\section{Equilibrium divacancy population}

Neutral vacancies in a diamond-lattice semiconductor are in equilibrium at temperature $T$. Let $N_s$ be the site density, $C_V$ the density of isolated vacancies (all four neighbours occupied) and $C_{V2}$ the density of divacancies (two adjacent vacancies whose other six neighbours are occupied). In the dilute limit,
\begin{equation}
C_{V2}=2\,\frac{C_V^2}{N_s}\,e^{G_b/kT}.
\label{eq:general}
\end{equation}
An eight-site crystal shows where the factor 2 comes from.

\subsection{Model}

Creating a vacancy on a specified site costs the free energy $G_f$, and each adjacent pair of vacancies lowers the total by $G_b$. Both exclude the entropy of choosing a site or a bond orientation. The statistical weights are
\begin{equation}
x=e^{-G_f/kT},\qquad w=e^{G_b/kT},
\end{equation}
so $n$ vacancies with $m$ adjacent pairs have weight $x^n w^m$.

Take one cubic cell with periodic boundaries. It has four sites on each of the two sublattices, A and B. The four bonds of an A site end on four different B sites, so every A site is bonded once to every B site. That makes 16 bonds for 8 sites, or 2 bonds per site. Each site has 4 neighbours, but each bond is shared by two sites.

\subsection{Closed-form solution}

With $a$ vacancies on A and $b$ on B there are $ab$ adjacent pairs. The partition function is
\begin{equation}
\Xi=\sum_{a,b=0}^{4}\binom4a\binom4b x^{a+b}w^{ab}
=\sum_{a=0}^{4}\binom4a x^a\left(1+xw^a\right)^4 .
\end{equation}
A vacancy is isolated if the opposite sublattice is full. A divacancy requires $a=b=1$. The mean numbers per cell are therefore
\begin{equation}
n_1=\frac{8x(1+x)^3}{\Xi},\qquad n_2=\frac{16x^2w}{\Xi}.
\end{equation}
The densities are $C_V=N_s n_1/8$ and $C_{V2}=N_s n_2/8$. Eliminating the prefactor $x^2$ gives
\begin{equation}
C_{V2}=2\,\frac{C_V^2}{N_s}\,e^{G_b/kT}\,\frac{\Xi}{(1+x)^6}.
\label{eq:cell}
\end{equation}
At fixed $w$ the last factor is $1+2x+O(x^2)$, so Eq.~(\ref{eq:cell}) becomes Eq.~(\ref{eq:general}) as $x\to0$.

\subsection{Larger crystals}

In a larger periodic crystal of fixed size, the probability of an isolated vacancy on a given site tends to $x$, and that of a divacancy on a given bond tends to $x^2w$, as $x\to0$. With $N_s$ sites and $2N_s$ bonds per unit volume,
\begin{equation}
C_V\to N_s x,\qquad C_{V2}\to 2N_s x^2 w .
\end{equation}
Eliminating $x$ gives Eq.~(\ref{eq:general}) again.

\subsection{Numbers}

Take a model semiconductor at 1373 K with assumed values $N_s=$ 5 × 10²² cm$^{-3}$, $G_f=$ 2.5 eV and $G_b=$ 1.0 eV. The eight-site solution gives:

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\
\hline
$x$ & 6.66 × 10⁻¹⁰ \\
$w$ & 4680 \\
$C_V$ & 3.33 × 10¹³ cm$^{-3}$ \\
$C_{V2}$ & 2.08 × 10⁸ cm$^{-3}$ \\
$\Xi/(1+x)^6-1$ & 1.33 × 10⁻⁹
\end{tabular}
\end{center}

Inserting this $C_V$ into Eq.~(\ref{eq:general}) gives $C_{V2}=$ 2.08 × 10⁸ cm$^{-3}$. The relative difference from the cell result is below one part in a million.

In the dilute limit the ratio of the two populations is
\begin{equation}
\frac{C_{V2}}{C_V}=2\,e^{-(G_f-G_b)/kT},
\end{equation}
here 6.24 × 10⁻⁶. If $G_f>G_b$ and both are independent of temperature, this equilibrium ratio falls on cooling.

The densities $C_V$ and $C_{V2}$ from the eight-site solution are plotted on a logarithmic scale against temperature, with $N_s=$ 5 × 10²² cm$^{-3}$, $G_f=$ 2.5 eV and $G_b=$ 1.0 eV held fixed. Both fall on cooling, but the divacancy density falls faster, so the gap between the curves widens towards low temperature.

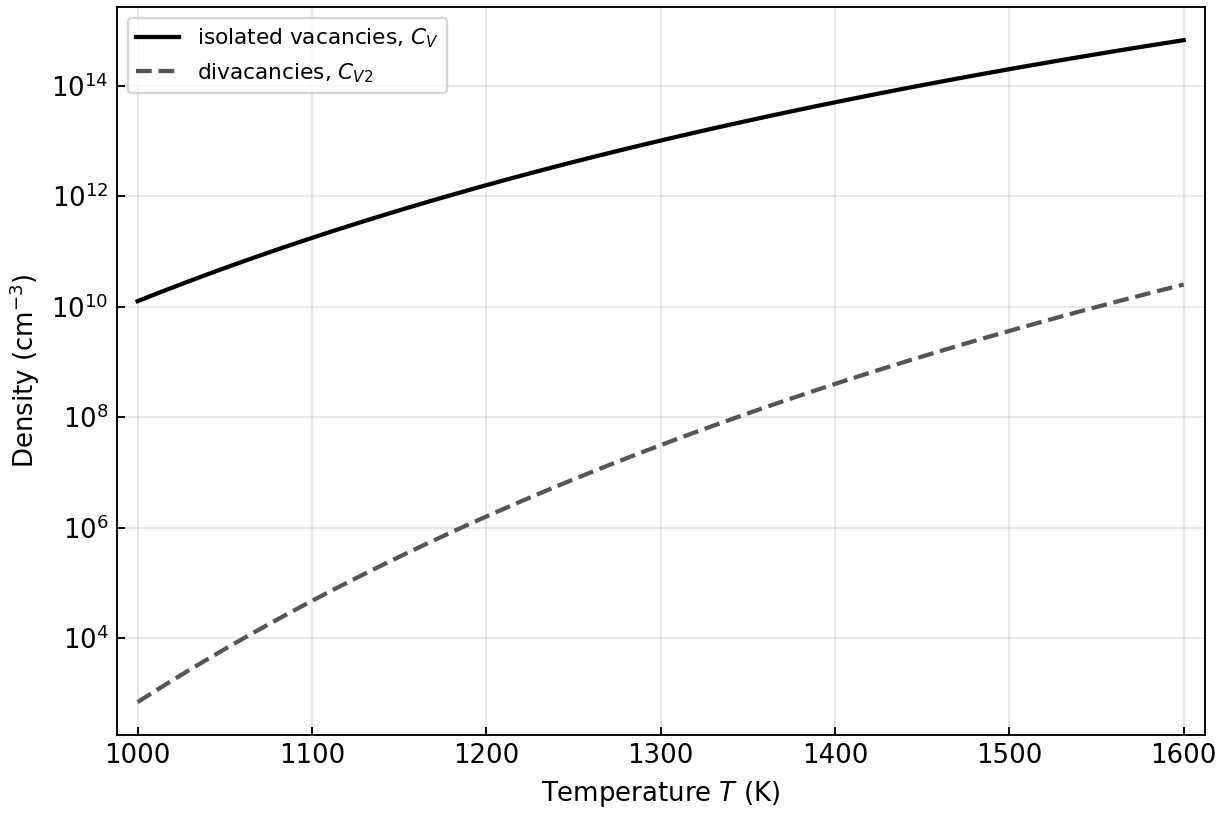

